# Ambipolar limit on base penetration by the developer cation

Let a stagnant aqueous layer separate a NaOH developer from a resist surface. Sodium ions have the diffusion coefficient $D_M$ and hydroxide ions $D_{OH}$. When both ions cross the layer together, without net current, the base diffuses with the single coefficient

$$D=\frac{2D_MD_{OH}}{D_M+D_{OH}} .$$

For fixed $D_M$ this tends to $2D_M$ as $D_{OH}/D_M\to\infty$. A model with two sites and one link gives the same coefficient, and it can be solved in a few lines.

## Premises and conventions

- The base is dilute and fully dissociated. Na⁺ and OH⁻ are the ions in the model; there is no added salt, no fixed charge and no dissolved resist ion.
- The liquid is at rest, the temperature $T$ is uniform, and both diffusion coefficients are constant.
- The resist surface takes up Na⁺ and OH⁻ in equal numbers, so no net current flows.
- Concentrations $c$ count ions of one kind per volume. The coordinate $x$ runs from the developer side, $x=0$, to the resist surface, $x=L$. A positive flux $J$ points towards the resist.
- The elementary charge $e$ is positive, and the electric potential $\phi$ is used in the scaled form $u=e\phi/(k_BT)$.

## The two-site model

Site 1 is the developer edge of the layer and site 2 is the resist edge. Each site is neutral, so one concentration describes both of its ions: $c_1$ at site 1 and $c_2$ at site 2, with $c_1>c_2>0$. One link of length $L$ joins the sites.

For an ion with charge number $z_i$, the electrochemical potential divided by $k_BT$ is $\ln c+z_iu$, up to a constant. The link carries a flux proportional to the difference of this quantity:

$$J_i=\frac{D_i\,\bar c}{L}\left[\ln\frac{c_1}{c_2}+z_i v\right],\qquad v=u_1-u_2 .$$

The concentration $\bar c$ belongs to the link and is the same for both ions. It is fixed by requiring that an uncharged solute, $z_i=0$, obeys Fick's law $J_i=D_i(c_1-c_2)/L$. This gives the logarithmic mean

$$\bar c=\frac{c_1-c_2}{\ln(c_1/c_2)} .$$

With $\Delta=c_1-c_2$, the two fluxes become

$$J_M=\frac{D_M}{L}\left(\Delta+\bar c\,v\right),\qquad
J_{OH}=\frac{D_{OH}}{L}\left(\Delta-\bar c\,v\right).$$

The first term in each bracket is diffusion. The second is drift in the electric field, and it has opposite signs for the two ions.

## Solution in closed form

Zero current means $J_M=J_{OH}=J$. Divide each flux equation by its diffusion coefficient and multiply by $L$:

$$\frac{JL}{D_M}=\Delta+\bar c\,v,\qquad \frac{JL}{D_{OH}}=\Delta-\bar c\,v .$$

Adding the two equations removes the unknown potential:

$$JL\left(\frac1{D_M}+\frac1{D_{OH}}\right)=2\Delta .$$

Therefore

$$J=\frac{D\,\Delta}{L},\qquad D=\frac{2D_MD_{OH}}{D_M+D_{OH}} .$$

No small difference between $c_1$ and $c_2$ was assumed. Within the model, the coefficient holds for every pair $c_1>c_2>0$.

The sum has a direct reading. The reciprocals $1/D_M$ and $1/D_{OH}$ add like resistances in series, because one Na⁺ and one OH⁻ must cross for each formula unit of base. The factor 2 appears because both ions contribute the driving difference $\Delta$.

Putting $J$ back into either equation gives the potential difference:

$$v=\beta\ln\frac{c_1}{c_2},\qquad \beta=\frac{D_{OH}-D_M}{D_{OH}+D_M} .$$

If hydroxide is the faster ion, $\beta$ is positive and the developer side has the higher potential. The field then points towards the resist. It pulls Na⁺ forward and holds OH⁻ back until their fluxes agree. Since

$$1+\beta=\frac{2D_{OH}}{D_M+D_{OH}},$$

the coefficient can also be written as $D=D_M(1+\beta)$. The 1 is the cation's own diffusion, and $\beta$ is the help it receives from the field.

## Numbers for the model layer

Take $T$ = 300 K, $L$ = 0.001 cm, $c_1$ = 6 × 10¹⁹ cm⁻³ and $c_2$ = 1.5 × 10¹⁹ cm⁻³. The assumed diffusion coefficients are $D_M$ = 10⁻⁵ cm²/s and $D_{OH}$ = 5 × 10⁻⁵ cm²/s. The results below belong to this model layer.

The ambipolar coefficient is $D$ = 1.67 × 10⁻⁵ cm²/s, which is 1.67 times $D_M$. The field parameter is $\beta$ = 0.667, and the potential difference $\phi_1-\phi_2$ is 0.0239 V.

The flux of each ion splits into diffusion and drift as follows, in cm⁻² s⁻¹:

| Ion | Diffusion | Drift | Sum |
|---|---:|---:|---:|
| Na⁺ | 4.50 × 10¹⁷ | 3.00 × 10¹⁷ | 7.50 × 10¹⁷ |
| OH⁻ | 2.25 × 10¹⁸ | −1.50 × 10¹⁸ | 7.50 × 10¹⁷ |

The sums agree, as zero current requires. The field raises the sodium flux above its diffusion term and lowers the hydroxide flux below its own.

## The slow-cation limit

Let $r=D_M/D_{OH}$. Then

$$\frac{D}{D_M}=\frac{2}{1+r},\qquad
\frac{2D_M-D}{2D_M}=\frac{r}{1+r} .$$

The first expression is below 2 for every positive $r$ and approaches 2 as $r\to0$. The second is the relative shortfall from the limiting value.

| $r=D_M/D_{OH}$ | $D/D_M$ | Relative shortfall from $2D_M$ |
|---:|---:|---:|
| 1 | 1 | 0.500 |
| 1/5 | 1.67 | 0.167 |
| 1/20 | 1.90 | 0.0476 |
| 1/100 | 1.98 | 0.00990 |

The limit concerns the ratio of the two coefficients. If $D_M$ itself goes to zero at fixed $D_{OH}$, then $D$ also goes to zero, while $D/D_M$ goes to 2.

The ambipolar coefficient is compared here with its limit $2D_M$ and with the cation's own coefficient $D_M$, as $D_{OH}/D_M$ varies at fixed $D_M$. The curve crosses $D_M$ where both ions are equally fast and then levels off towards $2D_M$. At the assumed coefficients, marked by the vertical line, $D$ is 1.67 times $D_M$ and still rising.

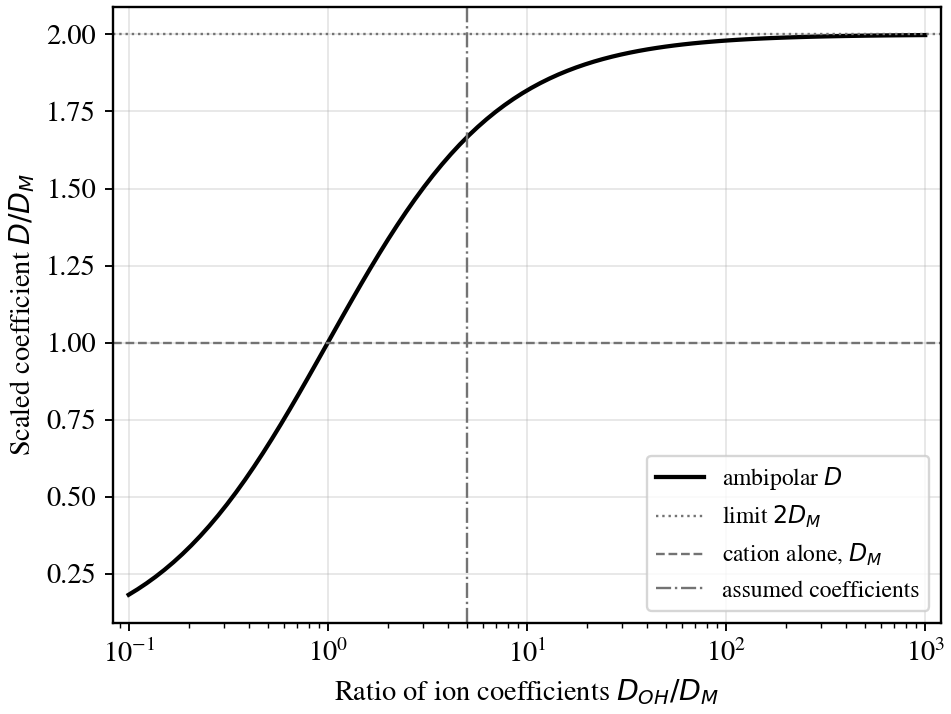

The potential explains the factor 2. As $r\to0$, $\beta\to1$ and $v\to\ln(c_1/c_2)$. The bracket for hydroxide, $\Delta-\bar c\,v$, then goes to zero: its drift cancels its diffusion to leading order. The bracket for sodium, $\Delta+\bar c\,v$, goes to $2\Delta$. The cation is driven once by its own concentration difference and once more by the field.

This sets a ceiling on the supply of base through the layer:

$$J<\frac{2D_M(c_1-c_2)}{L} .$$

Under the stated premises, a faster hydroxide ion cannot lift the flux above this value.

## Comparison with the general statement

In a continuous layer, the Nernst–Planck equations for the two ions at a common concentration $c(x,t)$ are

$$J_M=-D_M\left(\frac{\partial c}{\partial x}+c\frac{\partial u}{\partial x}\right),\qquad
J_{OH}=-D_{OH}\left(\frac{\partial c}{\partial x}-c\frac{\partial u}{\partial x}\right).$$

Each ion is conserved, and neutrality keeps the two concentrations equal. Subtracting the conservation laws shows that $J_M-J_{OH}$ does not depend on $x$. It is zero at the resist surface, so it is zero throughout the layer. Equating the fluxes gives

$$c\frac{\partial u}{\partial x}=\beta\frac{\partial c}{\partial x},\qquad
J=-D_M(1+\beta)\frac{\partial c}{\partial x}=-D\frac{\partial c}{\partial x} .$$

Conservation then yields the ordinary diffusion equation

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2} .$$

The coefficient is the one found with two sites. In the steady state the agreement extends to the flux and the potential. There $J$ is uniform, so the concentration profile is linear:

$$c(x)=c_1-(c_1-c_2)\frac{x}{L} .$$

Its slope gives $J=D(c_1-c_2)/L$. Integrating the field relation gives $v=\beta\ln(c_1/c_2)$. The link concentration also follows from the profile:

$$\frac1L\int_0^L\frac{dx}{c(x)}=\frac{\ln(c_1/c_2)}{c_1-c_2}=\frac1{\bar c} .$$

Thus $\bar c$ is the harmonic mean of the concentration along the steady profile. The two-site model is the integrated form of the steady continuous layer, with no discretisation error.

The derivation uses no property of water beyond the premises. It therefore carries over to an uncharged resist layer that meets the same premises, with the two ion coefficients of that layer in place of the aqueous ones.

## Letting the charge find its own balance

Neutrality was a premise so far. A model with one spatial mode and two ions shows how it arises from Poisson's equation.

Seal the layer at both faces and start from a uniform concentration $c_0$. Add small disturbances $m\cos qx$ to the sodium concentration and $h\cos qx$ to the hydroxide concentration, with $q=\pi/L$. Let $\epsilon_r$ be the relative permittivity of the liquid and define

$$\eta=\frac{\epsilon_r\epsilon_0k_BTq^2}{c_0e^2} .$$

Poisson's equation gives $u$ the amplitude $(m-h)/(c_0\eta)$. To first order in the disturbances, the Nernst–Planck equations become

$$\frac{dm}{dt}=-D_Mq^2\left[m+\frac{m-h}{\eta}\right],\qquad
\frac{dh}{dt}=-D_{OH}q^2\left[h-\frac{m-h}{\eta}\right].$$

Solutions proportional to $e^{-\lambda q^2t}$ require $\lambda$ to be an eigenvalue of

$$A=\begin{pmatrix}D_M(1+1/\eta)&-D_M/\eta\\-D_{OH}/\eta&D_{OH}(1+1/\eta)\end{pmatrix}.$$

With $\Sigma=D_M+D_{OH}$, the trace is $\Sigma(1+1/\eta)$ and the determinant is $D_MD_{OH}(1+2/\eta)$. The smaller eigenvalue is

$$\lambda_-=\frac{2D_MD_{OH}(2+\eta)}{\Sigma(1+\eta)+\sqrt{\Sigma^2(1+\eta)^2-4D_MD_{OH}\,\eta(2+\eta)}} .$$

For $\eta\to0$ the square root tends to $\Sigma$, and $\lambda_-$ tends to $2D_MD_{OH}/\Sigma=D$. Expanding to first order in $\eta$ gives

$$\lambda_-= D\left(1-\frac{\beta^2\eta}{2}\right)+O(\eta^2),\qquad
\frac{h}{m}=1-\beta\eta+O(\eta^2).$$

The slow mode is therefore neutral in the limit, and its diffusion coefficient is the ambipolar one. In the opposite limit, $\eta\to\infty$, the electric coupling vanishes and $\lambda_-$ tends to the smaller ion coefficient. This is $D_M$ when sodium is the slower ion. With the assumed ion coefficients, the change from one limit to the other reads:

| $\eta$ | $\lambda_-/D_M$ |
|---:|---:|
| 100 | 1.010 |
| 1 | 1.417 |
| 1/100 | 1.663 |
| 0 (neutral limit) | 1.667 |

For the layer of length $L$ used above, take $c_0$ = 3 × 10¹⁹ cm⁻³ and an assumed relative permittivity of 80. Then $\eta$ = 3.76 × 10⁻⁷, and the slow coefficient lies below $D$ by the relative amount 8.36 × 10⁻⁸.

The other eigenvalue, $\lambda_+$, is the determinant divided by $\lambda_-$. For small $\eta$ it approaches $\Sigma/\eta$ and describes the decay of net charge. The decay times $1/(\lambda q^2)$ in the model layer are 6.35 × 10⁻¹⁰ s for the charge and 0.00608 s for the base concentration. The charge balances first, and the neutral disturbance then spreads with the ambipolar coefficient.

## Exercises

**1. Finding the cation coefficient.** A made-up reading gives an ambipolar coefficient of 1.5 × 10⁻⁵ cm²/s. Keep the assumed $D_{OH}$ and find $D_M$.

*Solution.* Solving the ambipolar formula for $D_M$ gives

$$D_M=\frac{D\,D_{OH}}{2D_{OH}-D} .$$

The result is 8.82 × 10⁻⁶ cm²/s. A positive $D_M$ requires $D<2D_{OH}$, which is the same ceiling with the roles of the ions exchanged.

**2. Depth of penetration.** A thick layer that satisfies the neutral model is free of base at $t=0$. Its surface is then held at the concentration $c_s$. By what factor does ambipolar coupling change the depth at which $c/c_s$ has a chosen value, compared with an uncharged solute of coefficient $D_M$?

*Solution.* The diffusion equation has the solution

$$c(x,t)=c_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

At fixed $c/c_s$ and $t$, the depth is proportional to $\sqrt D$. The factor is $\sqrt{D/D_M}=\sqrt{1+\beta}$, which equals 1.29 for the assumed ion coefficients. Because $D<2D_M$, it stays below $\sqrt2$ for any hydroxide coefficient.

**3. A tolerance for the limit.** How slow must the cation be for $2D_M$ to represent $D$ with a relative shortfall of at most 1/20, measured against $2D_M$?

*Solution.* The condition is $r/(1+r)\le1/20$. Multiplying out gives $20r\le1+r$, hence $r\le1/19$. Hydroxide must diffuse at least 19 times as fast as the cation.